# Speed of the bonding front between two flexible wafers

A bonding front advances steadily when the work of adhesion released by closing the gap pays for the viscous flow of the gas that is driven out. I derive this speed for two wafers that are both free to bend, and from it the dependence on their thicknesses.

## 1. Premises and conventions

Wafer 1 lies above wafer 2. The front is straight and moves towards positive $X$, with the bonded region behind it. Time is $\tau$; a dot means $\partial/\partial\tau$ and a prime means $\partial/\partial X$. The upward deflections $w_1$ and $w_2$ are measured from the flat bonded state, so the gap is $h=w_1-w_2$. The gas pressure $p$ is the excess over the ambient pressure $p_0$, which acts on the outer faces. Fluxes of gas and of energy are counted per unit length of front.

**P1, plates.** Each wafer is a linear elastic Kirchhoff plate of thickness $t_i$, bent cylindrically with small slopes. I leave out its inertia and its weight. The plates carry no in-plane force, and the bonded interface transmits no shear stress, so bonding locks in no strain.

**P2, free pair.** No support applies a force or a moment to the pair. Where I hold one wafer flat instead, I say so.

**P3, gas.** The gas is an incompressible Newtonian fluid of viscosity $\eta$, without inertia, and flows in the lubrication limit with no slip at the walls. I leave out the tangential motion of the walls and the shear traction of the gas on the plates.

**P4, core.** I call the region where the gap closes from a value $h_c$ to zero the core, and $h_c$ the gap scale. The attraction between the wafers acts inside the core and releases the work of adhesion $W$ per unit bonded area, counted for both faces together. No gas stays behind in the bonded interface. P3 applies outside the core, and I set the dissipation inside the core to zero. The length $h_c$ is thus a parameter of the model.

**P5, steady front.** The wafers are unbounded, and the whole profile moves at a constant speed $V$. Outside the core I take the gap to have no length of its own, that is, to be a power of the distance from an origin that moves with the front.

Whenever I compare two wafer pairs, $W$, $\eta$ and $h_c$ are the same for both unless I state otherwise.

## 2. Two plates reduce to one

At a height $\zeta$ above the mid-plane of plate $i$ the bending strain is $-\zeta w_i''$. Let $E_i$ be the plate modulus, the ratio of stress to strain along $X$ when the strain along the front and the stress normal to the wafer both vanish. The bending energy per unit area is

$$\int_{-t_i/2}^{t_i/2}\tfrac12E_i\,\zeta^2\,(w_i'')^2\,d\zeta=\tfrac12D_i\,(w_i'')^2,\qquad D_i=\frac{E_it_i^3}{12}. \tag{1}$$

Varying this energy gives the plate equation, in which $D_iw_i''''$ equals the upward load per unit area. Let $\sigma$ be the net load that pushes the wafers apart, made up of gas pressure, attraction and contact reaction. Each of these acts equally and oppositely on the two wafers, so

$$D_1w_1''''=\sigma,\qquad D_2w_2''''=-\sigma. \tag{2}$$

Adding the two equations gives $(D_1w_1+D_2w_2)''''=0$. The second and third derivatives of $D_1w_1+D_2w_2$ are, up to sign, the total bending moment and the total shear force on a section through the pair. By P2 both vanish far behind the front, and therefore they vanish on every section. What is left is a linear function of $X$, a rigid displacement of the pair, which I remove by the choice of frame. Then $D_1w_1+D_2w_2=0$, and together with $w_1-w_2=h$ this gives

$$w_1=f_1h,\qquad w_2=-f_2h,\qquad f_1=\frac{D_2}{D_1+D_2},\qquad f_2=\frac{D_1}{D_1+D_2}. \tag{3}$$

The shares $f_1$ and $f_2$ add up to one, and the more compliant wafer takes the larger one. In the bonded region $h=0$, so both wafers are flat and free of bending energy there.

Next I divide each equation in (2) by its stiffness and subtract. Outside the core $\sigma=p$, and the result is

$$Dh''''=p,\qquad \frac1D=\frac1{D_1}+\frac1{D_2},\qquad D=\frac{D_1D_2}{D_1+D_2}. \tag{4}$$

The same stiffness governs the energy. Since $D_if_i=D$, I have $D_1f_1^2+D_2f_2^2=D(f_1+f_2)=D$, and the bending energy of the pair per unit area is

$$e=\tfrac12D_1(w_1'')^2+\tfrac12D_2(w_2'')^2=\tfrac12D\,(h'')^2. \tag{5}$$

Wafer $i$ holds the fraction $f_i$ of it. Equations (4) and (5) are those of a single plate of stiffness $D$ above a rigid flat base. If a chuck holds wafer 2 flat, then $w_2=0$, $h=w_1$, and the first equation in (2) gives (4) with $D=D_1$. This is also the limit $D_2\to\infty$ of (4), so one calculation covers both arrangements.

## 3. Gas flow in the gap

Let $z$ be the height above the lower face. In the lubrication limit the pressure is uniform across the gap, and the velocity $v$ along $X$ obeys $\eta\,\partial^2v/\partial z^2=p'$. With $v=0$ at $z=0$ and at $z=h$,

$$v=\frac{p'}{2\eta}\,z\,(z-h).$$

Integration across the gap gives the volume flux $q$ and the power $\Phi$ dissipated per unit area:

$$q=\int_0^hv\,dz=-\frac{h^3p'}{12\eta},\qquad \Phi=\int_0^h\eta\left(\frac{\partial v}{\partial z}\right)^2dz=\frac{h^3(p')^2}{12\eta}=-q\,p'. \tag{6}$$

Conservation of the gas volume reads

$$\dot h+q'=0. \tag{7}$$

These equations contain the gap but not the separate deflections. The gas therefore does not distinguish the free pair from the single plate of section 2.

## 4. Shape of the moving gap

By P5 all fields depend on $x=X-V\tau$, so a dot can be replaced by $-V\,d/dx$ and a prime means $d/dx$. Equation (7) becomes $(q-Vh)'=0$. The constant $q-Vh$ is the gas flux through a section that moves with the front. No gas passes through the core into the bonded region (P4), so the constant is zero:

$$q=Vh. \tag{8}$$

The mean gas velocity thus equals $V$ at every section. Putting (8) into (6), I get

$$p'=-\frac{12\eta V}{h^2},\qquad \Phi=\frac{12\eta V^2}{h}. \tag{9}$$

The pressure falls in the direction of advance, which is the sign needed to expel the gas. Differentiating (4) once and using (9) gives a closed equation for the gap:

$$D\,h^2\,h^{(5)}=-12\eta V. \tag{10}$$

I now insert the power law $h=Ax^n$ of P5, with $x$ measured from the point where this law extrapolates to zero gap. The left side varies as $x^{3n-5}$ and the right side is constant, so $n=5/3$. The derivatives are

$$h'=\tfrac53Ax^{2/3},\qquad h''=\tfrac{10}{9}Ax^{-1/3},\qquad h'''=-\tfrac{10}{27}Ax^{-4/3},$$

$$h''''=\tfrac{40}{81}Ax^{-7/3},\qquad h^{(5)}=-\tfrac{280}{243}Ax^{-10/3}. \tag{11}$$

The fifth derivative is negative, so (10) has a solution with positive $A$ for positive $V$. It requires $\tfrac{280}{243}DA^3=12\eta V$, or

$$h=Ax^{5/3},\qquad A=9\left(\frac{\eta V}{70D}\right)^{1/3}. \tag{12}$$

By (11) the bending moment, the shear force and the excess pressure all tend to zero far ahead of the front, as P2 requires. The pressure $p=Dh''''$ is positive, so it is the gas that holds the wafers apart. Equation (12) solves (10) for any positive $V$; the speed has to come from the energy balance.

## 5. Energy flux and the balance of the core

From (5), $\dot e=Dh''\dot h''$. Applying the product rule twice, I write this as

$$\dot e=\left(Dh''\dot h'-Dh'''\dot h\right)'+Dh''''\,\dot h.$$

By (4) the last term is $p\dot h$. By (7) and (6) it equals $-pq'=-(pq)'+qp'=-(pq)'-\Phi$. Hence, outside the core,

$$\dot e+S'=-\Phi,\qquad S=-Dh''\dot h'+Dh'''\dot h+pq. \tag{13}$$

The three terms of $S$ are the powers transmitted in the forward direction by the bending moments, the shear forces and the gas pressure.

A section that moves with the front also sweeps over bending energy, so the forward flux through it is $S-Ve$. I substitute $\dot h=-Vh'$, $\dot h'=-Vh''$, $q=Vh$ and $p=Dh''''$, and find

$$S-Ve=VJ,\qquad J=D\left[\tfrac12(h'')^2-h'h'''+h\,h''''\right]. \tag{14}$$

Because $\dot e=-Ve'$, equation (13) becomes $VJ'=-\Phi$, that is, $J'=-12\eta V/h$. Direct differentiation of (14) agrees with this: the cross terms cancel and leave $J'=Dh\,h^{(5)}$, which by (10) has the same value.

For the profile (12), the three terms in the bracket of (14) are $\tfrac{50}{81}$, $\tfrac{50}{81}$ and $\tfrac{40}{81}$ times $A^2x^{-2/3}$. Their sum gives

$$J(x)=\frac{140}{81}\,DA^2x^{-2/3}. \tag{15}$$

This tends to zero far ahead. All the energy that passes a section is therefore dissipated in the gas beyond it, and integrating $J'$ gives a second form:

$$J(x)=\int_x^\infty\frac{12\eta V}{h(\tilde x)}\,d\tilde x=\frac{18\eta V}{A}\,x^{-2/3}. \tag{16}$$

The integral diverges as $x\to0$. If the power law and the no-slip flow continued down to zero gap, no finite $W$ could drive the front at a finite speed; this is why the model needs the gap scale of P4.

The core ends at the position $x_c$ defined by $Ax_c^{5/3}=h_c$. I take a control volume that moves with the front and reaches from the bonded region to $x_c$. Its energy content is constant, since the motion is steady. No elastic energy and no gas cross its rear boundary, where the pair is flat and closed. Adhesion supplies the power $WV$, nothing is dissipated inside, and the power $VJ(x_c)$ leaves through the forward boundary. The balance is

$$W=J(x_c). \tag{17}$$

## 6. The front speed

I eliminate $A=h_cx_c^{-5/3}$ from (15) and from (16). The balance (17) then takes two forms:

$$W=\frac{140}{81}\,\frac{Dh_c^2}{x_c^4},\qquad W=\frac{18\,\eta V\,x_c}{h_c}. \tag{18}$$

The first contains neither speed nor viscosity and fixes the length of the core:

$$x_c=\frac13\left(\frac{140\,Dh_c^2}{W}\right)^{1/4}. \tag{19}$$

The second gives $V=Wh_c/(18\eta x_c)$. Inserting (19) and the stiffness from (4), I obtain the result

$$\boxed{\,V=\frac{W^{5/4}\,h_c^{1/2}}{6\,(140)^{1/4}\,\eta\,D^{1/4}}=\frac{W^{5/4}\,h_c^{1/2}}{6\,(140)^{1/4}\,\eta}\left(\frac{12}{E_1t_1^3}+\frac{12}{E_2t_2^3}\right)^{1/4}.\,} \tag{20}$$

The numerical factor $1/[6\,(140)^{1/4}]$ is 0.0485. The two steps show where the power $D^{-1/4}$ comes from. A stiffer pair opens to the gap $h_c$ over a longer distance, $x_c\propto D^{1/4}$. The viscous resistance $18\eta x_c/h_c$ grows in proportion to that distance, and the driving force $W$ stays the same.

The exponents in (20) survive if I give up the power-law profile. To show this I put $h=h_cH(\xi)$ and $x=\ell\xi$, with $\ell^5=Dh_c^3/(12\eta V)$. Equation (10) becomes $H^2H^{(5)}=-1$, which contains no parameter. Equation (17) becomes $W=jDh_c^2/\ell^4$, where $j$ is the bracket of (14) formed with $H$ and its $\xi$-derivatives at the point $H=1$. Eliminating $\ell$ gives

$$V=\frac{W^{5/4}\,h_c^{1/2}}{12\,j^{5/4}\,\eta\,D^{1/4}}. \tag{21}$$

Any reduced profile $H$ with $j>0$ that is common to the pairs being compared thus gives the same exponents, and the choice of profile sets the numerical factor. The power law has $j=\tfrac{140}{81}\left(\tfrac{243}{280}\right)^{4/5}$, which returns (20).

## 7. Free and held wafers

Let $V_1$ be the speed when wafer 1 bends and wafer 2 is held flat, and $V_2$ the speed in the opposite arrangement. By (20), $V^4$ is proportional to $1/D$, and by (4) the compliances add. Therefore

$$V^4=V_1^4+V_2^4,\qquad \frac{V}{V_1}=\left(1+\frac{D_1}{D_2}\right)^{1/4},\qquad \frac{V}{V_2}=\left(1+\frac{D_2}{D_1}\right)^{1/4}. \tag{22}$$

The free pair is faster than either held arrangement. For identical wafers $D=D_1/2$, and the free pair is faster by the factor $2^{1/4}$, which is 1.19. For unlike wafers with $D_2>D_1$, releasing the stiffer wafer gains less than $2^{1/4}$ and releasing the more compliant one gains more.

These ratios depend on the condition of equal gap scale. If I eliminate $h_c$ instead of $x_c$ from (18), I get

$$V=\frac{x_c\,W^{3/2}}{\eta\,\sqrt{560\,D}}. \tag{23}$$

A comparison at equal core length $x_c$ would therefore give $V\propto D^{-1/2}$ and a factor $\sqrt2$ for the identical pair. It would be a comparison between different values of $h_c$, and P4 takes $h_c$ as the fixed parameter.

## 8. The thickness law

If both thicknesses are multiplied by a factor $s$, then $D_1$, $D_2$ and $D$ are all multiplied by $s^3$, and (20) gives

$$V(st_1,st_2)=s^{-3/4}\,V(t_1,t_2). \tag{24}$$

The speed thus varies as thickness to the power $-3/4$ for identical wafers, and for unlike wafers at a fixed thickness ratio. The same power holds for one wafer bending against a wafer held flat, where $D=D_1\propto t_1^3$.

If one thickness of a free pair changes alone, the exponent is different. From $1/D=1/D_1+1/D_2$ I have $\partial\ln D/\partial\ln D_i=D/D_i=f_i$. With $D_i\propto t_i^3$ and $V\propto D^{-1/4}$, the chain rule gives

$$\frac{\partial\ln V}{\partial\ln t_1}=-\frac34f_1,\qquad \frac{\partial\ln V}{\partial\ln t_2}=-\frac34f_2. \tag{25}$$

The two local exponents add up to $-3/4$, and the wafers share this total as they share the bending energy. As wafer 1 is thinned, $f_1\to1$: its exponent tends to $-3/4$ and that of its partner tends to zero.

## 9. The premises in terms of the solution

The result holds under P1 to P5, and the solution lets me express several of them as conditions on the parameters.

*Thin plates.* The profile varies over distances of order $x$, and the shortest of these outside the core is $x_c$. P1 requires $t_i/x_c\ll1$ for each wafer that bends.

*Incompressible gas.* The pressure falls as $x^{-7/3}$, so outside the core it is largest at $x_c$. From (4), (11) and the first form in (18),

$$p_c=\frac{40}{81}\,\frac{Dh_c}{x_c^4}=\frac{2W}{7h_c}. \tag{26}$$

This value is independent of the stiffness. For an ideal gas at constant temperature the relative change of density is $p/p_0$, so P3 requires $p_c/p_0\ll1$.

*Walls without tangential motion.* The inner face of wafer $i$ is displaced along $X$ by $t_i|w_i'|/2$ in magnitude. Its tangential speed divided by $V$ is then $t_i|w_i''|/2$, the surface strain. Outside the core this is largest at $x_c$, where it equals $\epsilon_i=5f_it_ih_c/(9x_c^2)$. P3 requires $\epsilon_i\ll1$.

*Unbounded wafers and small slopes.* By (16) the fraction of the power that is dissipated beyond $x$ is $(x_c/x)^{2/3}$. Nine tenths of it are therefore dissipated between $x_c$ and $x_9=10^{3/2}x_c$. The slope grows as $x^{2/3}$ and reaches $h'(x_9)=50h_c/(3x_c)$ at that point. For the premises to cover these nine tenths, the unbonded length must exceed $x_9$ and $h'(x_9)$ must be small compared with one.

## 10. Numerical illustration: InP on silicon

Wafer 1 is InP with a thickness of 350 µm, and wafer 2 is silicon with a thickness of 725 µm.

For the silicon I assume a (001) wafer with the front advancing along [110]. In the cube axes the elastic energy density is

$$U=\tfrac12C_{11}(\varepsilon_{11}^2+\varepsilon_{22}^2+\varepsilon_{33}^2)+C_{12}(\varepsilon_{11}\varepsilon_{22}+\varepsilon_{22}\varepsilon_{33}+\varepsilon_{33}\varepsilon_{11})+2C_{44}(\varepsilon_{12}^2+\varepsilon_{23}^2+\varepsilon_{31}^2).$$

A strain $\varepsilon$ along [110], with none along the front, has the tensor components $\varepsilon_{11}=\varepsilon_{22}=\varepsilon_{12}=\varepsilon/2$. Zero traction on the wafer faces gives $\varepsilon_{23}=\varepsilon_{31}=0$ and $\partial U/\partial\varepsilon_{33}=0$, so $\varepsilon_{33}=-C_{12}\varepsilon/C_{11}$. Then $U=\tfrac12E_2\varepsilon^2$ with

$$E_2=\frac{C_{11}+C_{12}}{2}+C_{44}-\frac{C_{12}^2}{C_{11}}. \tag{27}$$

The compiled values (Oses 2018) are 165.64 GPa for $C_{11}$, 63.94 GPa for $C_{12}$ and 79.51 GPa for $C_{44}$. They give a plate modulus of 170 GPa.

The remaining parameters are assumed. I give the wafer that stands for InP a plate modulus of 100 GPa, and I take a work of adhesion of 0.02 J/m², a gap scale of 0.5 µm, a gas viscosity of 2.0 × 10⁻⁵ Pa s and an ambient pressure of 100 kPa. The results below are those of this model, not measured properties of an InP–silicon bond.

Equation (1) gives a stiffness of 0.357 N m for wafer 1 and 5.39 N m for wafer 2. By (4) the pair acts as one plate of stiffness 0.335 N m. The InP wafer takes 93.8 % of the gap and of the bending energy. From (19) and (20), the core length is 1.64 mm and the front speed is **16.9 mm/s**.

For the conditions of section 9 I find:

- The ratio $t_i/x_c$ is 0.21 for the InP and 0.44 for the silicon.
- The pressure $p_c$ is 11.4 kPa, so $p_c/p_0$ is 0.11.
- The larger of the two surface strains, that of the InP, is 3.4 × 10⁻⁵.
- The distance $x_9$ is 52 mm, and the slope there is 0.0051.

Of the quantities required to be small, $t_2/x_c$ is the largest, so the thin-plate condition on the silicon has the least margin. That wafer holds 6.2 % of the bending energy.

Applying (20) to the same pair with one wafer held, or with thicknesses halved, gives:

| Arrangement | $D$ (N m) | $V$ (mm/s) | Speed relative to first row |
|---|---|---|---|
| Both free | 0.335 | 16.9 | 1 |
| Silicon held flat | 0.357 | 16.7 | 0.984 |
| InP held flat | 5.39 | 8.46 | 0.499 |
| Both free, InP halved | 0.0443 | 28.1 | 1.658 |
| Both free, silicon halved | 0.233 | 18.5 | 1.095 |
| Both free, both halved | 0.0419 | 28.5 | 1.682 |

Releasing the silicon raises the speed by the factor 1.016, less than the 1.189 of an identical pair, while releasing the InP raises it by the factor 2.002. The local thickness exponents (25) are -0.703 for the InP and -0.047 for the silicon. Halving both wafers gives the factor $2^{3/4}$ of (24), and in this model halving the InP alone yields more than nine tenths of that increase in speed.

The more compliant wafer sets the speed of the free pair: $V$ follows $V_1\propto t_1^{-3/4}$ while the InP is thin, and levels off towards $V_2$ once the InP is the stiffer wafer. The curves show (20) against the InP thickness for the free pair and the two held arrangements, with the silicon at 725 µm and the other parameters as above. The two regimes meet at $D_1=D_2$, an InP thickness of 865 µm, where the free pair is faster than either held arrangement by the factor 1.19.

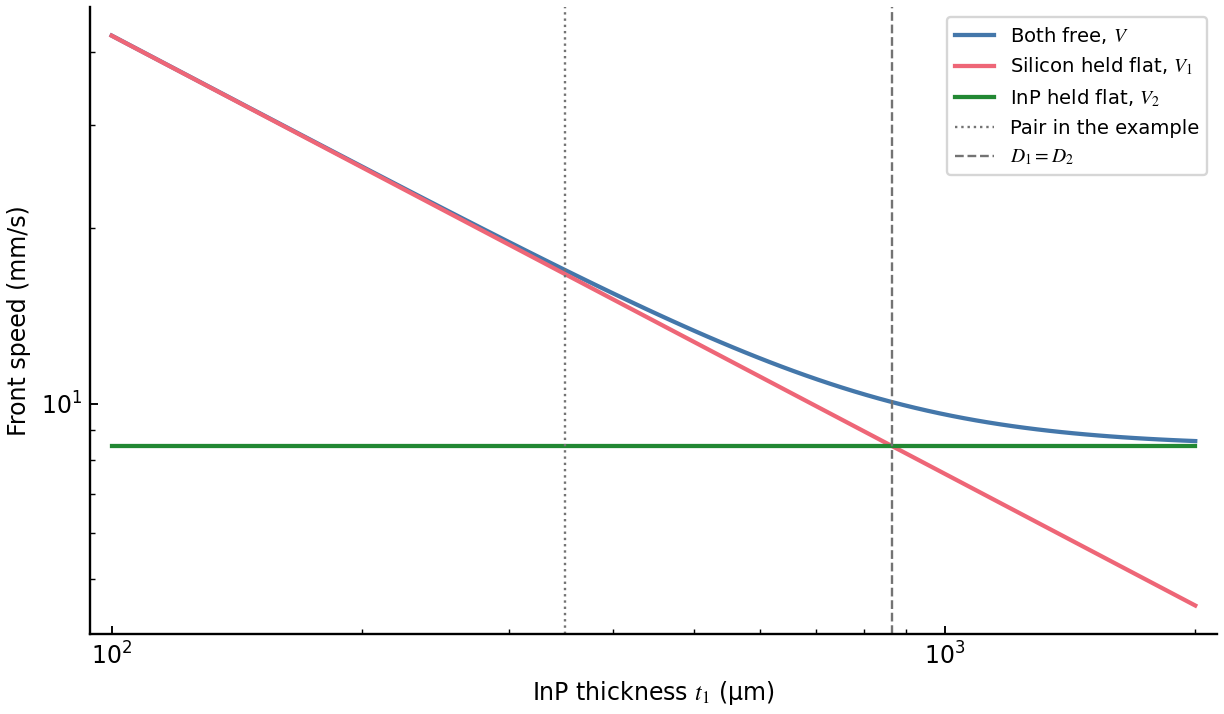

